# Capacitive loss of a hard-switched GaN half-bridge

**Result.** Device 1 of a half-bridge turns on while it blocks the full bus voltage $V$. The capacitive part of the heat in its channel is

$$W_{12}=E_1(V)+V\,Q_2(V)-E_2(V),$$

with $Q_j$ the output charge and $E_j$ the stored energy of device $j$. For identical transistors, $W_{12}=V\,Q_{\rm oss}(V)$ for every shape of the capacitance curve.

## 1. Premises and signs

- Two transistors lie in series across a constant bus voltage $V>0$. Their common terminal is the switch node. Device 1 is turned on; the gate of device 2 holds it off.
- $v_1$ and $v_2$ are the drain-source voltages. The loop has no series resistance or inductance, so
$$v_1+v_2=V. \tag{1}$$
- Each transistor is a channel in parallel with a two-terminal output capacitance $C_j(v)\ge 0$. Its charge is a single-valued function of its own drain-source voltage. This premise excludes trapping hysteresis, dependence on sweep rate and coupling to further terminals.
- Device 2 can carry a reverse current $i_r\ge 0$, with zero voltage drop, while $v_2=0$. At $v_2>0$ its channel current is zero. It stores no minority charge.
- The load current $I\ge 0$ is constant during the transition. It flows into the node if device 1 is the low-side transistor and out of the node if device 1 is the high-side transistor.
- Before the transition $v_1=V$, $v_2=0$. After it $v_1=0$, $v_2=V$; the on-state drop of device 1 is set to zero.
- Gate-drive energy is kept in a separate account and is not part of $W_{12}$.

## 2. Charge, energy and co-energy

The capacitive current of device $j$, counted from drain to source, is $C_j(v_j)\,dv_j/dt$. Integrating it over time from the uncharged state gives

$$Q_j(V)=\int_0^V C_j(v)\,dv. \tag{2}$$

The power into the capacitance is $v_j\,C_j(v_j)\,dv_j/dt$. Its time integral is the stored energy

$$E_j(V)=\int_0^V v\,C_j(v)\,dv. \tag{3}$$

Define the co-energy as the area under the charge curve:

$$E_j^*(V)=\int_0^V Q_j(v)\,dv. \tag{4}$$

Since $dQ_j/dv=C_j$ and $Q_j(0)=0$, integration by parts gives

$$E_j^*(V)=V\,Q_j(V)-\int_0^V v\,C_j(v)\,dv=V\,Q_j(V)-E_j(V). \tag{5}$$

Inserting (2) and (3) into (5) gives a second form:

$$E_j^*(V)=\int_0^V (V-v)\,C_j(v)\,dv. \tag{6}$$

Energy and co-energy thus divide the rectangle $V\,Q_j(V)$ in the charge-voltage plane.

## 3. Current balance at the switch node

Take device 1 as the low-side transistor. Into the node flow the load current $I$ and the capacitive current of device 2. Out of it flow the channel current $i_{\rm ch}$ of device 1, the capacitive current of device 1, and the reverse current $i_r$ of device 2:

$$I+C_2(v_2)\frac{dv_2}{dt}=i_{\rm ch}+C_1(v_1)\frac{dv_1}{dt}+i_r. \tag{7}$$

If device 1 is the high-side transistor, every current in this balance changes direction relative to the node. Equation (7) is therefore the same, and what follows from it holds for both positions.

From (1), $dv_2/dt=-dv_1/dt$. Solving (7) for the channel current gives

$$i_{\rm ch}=I-i_r-\big[C_1(v_1)+C_2(V-v_1)\big]\frac{dv_1}{dt}. \tag{8}$$

While $v_1$ falls, the last term is positive. The channel of device 1 carries the discharge current of its own capacitance and the charging current of the other one.

## 4. Heat in the channel

The heat in the channel of device 1 is the time integral of $v_1 i_{\rm ch}$. With (8) it splits into two parts:

$$\int v_1 i_{\rm ch}\,dt=\underbrace{\int v_1\,(I-i_r)\,dt}_{W_{\rm ov}}+W_{12}, \tag{9}$$

$$W_{12}=-\int v_1\big[C_1(v_1)+C_2(V-v_1)\big]\frac{dv_1}{dt}\,dt. \tag{10}$$

$W_{\rm ov}$ is the current-voltage overlap of the load current. It depends on the waveform $v_1(t)$ and vanishes for $I=0$, where no current drives device 2 in reverse.

The integrand of (10) is a function of $v_1$ times $dv_1/dt$. It is the time derivative of an antiderivative in $v_1$, so the endpoints $v_1=V$ and $v_1=0$ fix the integral:

$$W_{12}=\int_0^V v\,\big[C_1(v)+C_2(V-v)\big]\,dv. \tag{11}$$

The minus sign of (10) has been absorbed by exchanging the limits. Gate resistance and channel strength can change the duration of the transition, but under the premises they leave $W_{12}$ unchanged.

## 5. Evaluation

The first term of (11) is $E_1(V)$ by (3). In the second term substitute $u=V-v$, so that $dv=-du$ and the limits exchange:

$$\int_0^V v\,C_2(V-v)\,dv=\int_0^V (V-u)\,C_2(u)\,du=E_2^*(V). \tag{12}$$

The last step is (6). With (5),

$$\boxed{W_{12}=E_1(V)+E_2^*(V)=E_1(V)+V\,Q_2(V)-E_2(V)} \tag{13}$$

Device 1 contributes its energy and device 2 its co-energy. The roles differ because device 1 is discharged from $V$ to zero, while device 2 is charged from zero to $V$ by a source of fixed voltage.

**Linear check.** Let both capacitances be constant, let $I=0$, and let the channel turn on at $t=0$ as a constant resistance $r$. Then (8) reads $v_1/r=-(C_1+C_2)\,dv_1/dt$. Its solution is $v_1=V\exp\{-t/[r(C_1+C_2)]\}$, and the heat is

$$\int_0^\infty\frac{v_1^2}{r}\,dt=\tfrac12(C_1+C_2)V^2. \tag{14}$$

Equation (13) gives $\tfrac12C_1V^2+C_2V^2-\tfrac12C_2V^2$, which is the same. The resistance $r$ has dropped out.

## 6. The same result from an energy balance

Set $I=0$ and now admit a series resistance in the bus loop. The transition ends at rest with $v_1=0$ and $v_2=V$.

1. The bus current equals the capacitive current of device 2, because the two are in series. The bus therefore delivers the charge $Q_2(V)$ and the energy $V\,Q_2(V)$.
2. The energy stored in the two capacitances changes from $E_1(V)$ to $E_2(V)$.
3. Energy conservation gives the total heat:

$$V\,Q_2(V)-\big[E_2(V)-E_1(V)\big]=W_{12}. \tag{15}$$

The total is independent of the series resistance. The resistance takes over a part of the heat, and the channel of device 1 receives the remainder. Without series resistance the channel receives all of it, in agreement with (13).

## 7. Identical transistors

Let $C_1(v)=C_2(v)=C_{\rm oss}(v)$, with charge $Q_{\rm oss}$ and energy $E_{\rm oss}$. Then $E_1(V)=E_2(V)$, and (13) becomes

$$\boxed{W=V\,Q_{\rm oss}(V)} \tag{16}$$

No assumption on the shape of $C_{\rm oss}(v)$ has entered. Two transistor types with equal $Q_{\rm oss}(V)$ but different $E_{\rm oss}(V)$ give the same loss, each in a half-bridge of its own kind.

Two equivalent capacitances express this compactly:

$$C_Q=\frac{Q_{\rm oss}(V)}{V},\qquad C_E=\frac{2E_{\rm oss}(V)}{V^2}. \tag{17}$$

A constant capacitance $C_Q$ stores the same charge at $V$; a constant capacitance $C_E$ stores the same energy. Equation (16) reads $W=C_QV^2$. The charge-equivalent capacitance sets the loss of the identical pair.

**Comparison with twice the stored energy.** From (5) and (6),

$$V\,Q_{\rm oss}-2E_{\rm oss}=E_{\rm oss}^*-E_{\rm oss}=\int_0^V (V-2v)\,C_{\rm oss}(v)\,dv. \tag{18}$$

Split the integral at $V/2$ and substitute $v\to V-v$ in the upper half. The factor $V-2v$ changes sign, hence

$$V\,Q_{\rm oss}-2E_{\rm oss}=\int_0^{V/2}(V-2v)\big[C_{\rm oss}(v)-C_{\rm oss}(V-v)\big]dv. \tag{19}$$

If $C_{\rm oss}$ does not increase with voltage, both factors are non-negative on this interval. Then

$$W\ge 2E_{\rm oss}(V), \tag{20}$$

with equality for a constant capacitance. For a falling capacitance curve, counting one $E_{\rm oss}$ per transistor underestimates the loss.

## 8. Unequal transistors and exchanged roles

Let $W_{21}$ be the loss when device 2 is turned on against device 1. Exchanging the indices in (13) gives

$$W_{21}=E_2(V)+V\,Q_1(V)-E_1(V). \tag{21}$$

The sum and the difference of the two losses are

$$W_{12}+W_{21}=V\,[Q_1(V)+Q_2(V)], \tag{22}$$

$$W_{12}-W_{21}=D_2-D_1,\qquad D_j=V\,Q_j(V)-2E_j(V). \tag{23}$$

The stored energies cancel in the sum. In the difference, $D_j$ is the excess of co-energy over energy, and it vanishes for a constant capacitance.

**Scaled transistors.** Let $C_2(v)=k\,C_1(v)$ with $k>1$. Then $D_2-D_1=(k-1)D_1$. If $D_1>0$, turning on the smaller device against the larger one costs more than the reverse.

**Zero load current.** Let $I=0$ and let both channels be free of leakage. After either device is turned off, no current moves the node, so the other device still blocks $V$ when it is turned on. Both turn-ons of a period are hard. By (22), the heat per period is $V(Q_1+Q_2)$, or twice $V\,Q_{\rm oss}$ for identical transistors.

## 9. Turn-on at a reduced voltage

Let device 1 be turned on when its voltage is $V_s$, with $0\le V_s\le V$. Device 2 then starts at $V-V_s$. The upper limit of (11) becomes $V_s$, and the substitution $u=V-v$ now runs over $V-V_s\le u\le V$:

$$W_{12}(V_s)=E_1(V_s)+V\,[Q_2(V)-Q_2(V-V_s)]-[E_2(V)-E_2(V-V_s)]. \tag{24}$$

For $V_s=V$ this is (13); for $V_s=0$ it is zero. Its derivative is

$$\frac{dW_{12}}{dV_s}=V_s\,\big[C_1(V_s)+C_2(V-V_s)\big]\ge 0. \tag{25}$$

A lower drain-source voltage at turn-on therefore never raises the capacitive loss.

## 10. Where the energy comes from over a full period

Let device 1 be the low-side transistor and let $I>0$. Its channel is now switched off at once, at $v_1=0$ and $v_2=V$. With $i_{\rm ch}=i_r=0$, (8) gives

$$I\,dt=\big[C_1(v_1)+C_2(V-v_1)\big]\,dv_1. \tag{26}$$

The load current raises the node from zero to $V$. Integrating (26) gives the duration $[Q_1(V)+Q_2(V)]/I$. No channel conducts, so this transition produces no heat. The work done by the load current at the node is

$$\int v_1\,I\,dt=\int_0^V v\,\big[C_1(v)+C_2(V-v)\big]\,dv=W_{12}. \tag{27}$$

During this transition the capacitance of device 2 returns the charge $Q_2(V)$ to the bus. The next hard turn-on draws the same charge again. Over the period the capacitive charge drawn from the bus sums to zero, and the stored energies return to their initial values. The load current supplies $W_{12}$ in the soft transition, and the channel of device 1 turns it into heat in the hard one.

## 11. Numerical illustration: 650 V GaN-on-Si half-bridge at 400 V

Take two identical model transistors rated for 650 V, on a bus of 400 V. One hard turn-on occurs per period, at a switching frequency of 100 kHz. The assumed output capacitance is

$$C_{\rm oss}(v)=C_f+\frac{C_d}{(1+v/v_d)^2}, \tag{28}$$

with assumed parameters $C_f=$ 60 pF, $C_d=$ 400 pF and $v_d=$ 100 V. The results below belong to this model.

**Charge.** With $x=V/v_d$, the integral (2) gives

$$Q_{\rm oss}=C_fV+\frac{C_dV}{1+x}. \tag{29}$$

**Energy.** In (3) substitute $y=v/v_d$ and write $y/(1+y)^2=1/(1+y)-1/(1+y)^2$:

$$E_{\rm oss}=\tfrac12C_fV^2+C_dv_d^2\left[\ln(1+x)-\frac{x}{1+x}\right]. \tag{30}$$

**Values at the bus voltage.**

| Quantity | Value |
|---|---|
| $Q_{\rm oss}$ | 56 nC |
| $E_{\rm oss}$, released by device 1 | 8.04 µJ |
| $E_{\rm oss}^*=VQ_{\rm oss}-E_{\rm oss}$, from charging device 2 | 14.4 µJ |
| $W=VQ_{\rm oss}$ | 22.4 µJ |
| $C_Q$ | 140 pF |
| $C_E$ | 100 pF |

**Check along a waveform.** Let $v_1=V(1-s^2)$ with $s$ running from 0 to 1. Direct numerical integration of (10) along this path gives 22.4 µJ, in agreement with $VQ_{\rm oss}$.

**Power.** The capacitive heat in the hard-switched transistor is

$$P=f\,V\,Q_{\rm oss}, \tag{31}$$

which is 2.24 W. The capacitance (28) falls with voltage, so (20) applies: $W$ is 1.39 times $2E_{\rm oss}$. Of the heat per turn-on, 8.04 µJ comes from the discharge of device 1 and 14.4 µJ from the charging of device 2.

The capacitive loss $W=VQ_{\rm oss}$ lies above $2E_{\rm oss}$ at every non-zero bus voltage, and the gap widens as $V$ rises. Both energies are plotted against the bus voltage for the identical pair with the capacitance (28), at fixed $C_f=$ 60 pF, $C_d=$ 400 pF and $v_d=$ 100 V.

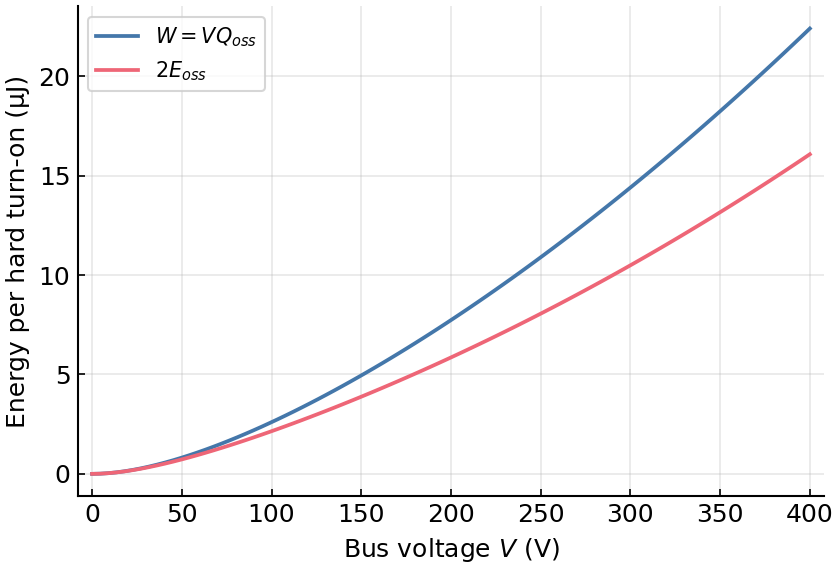

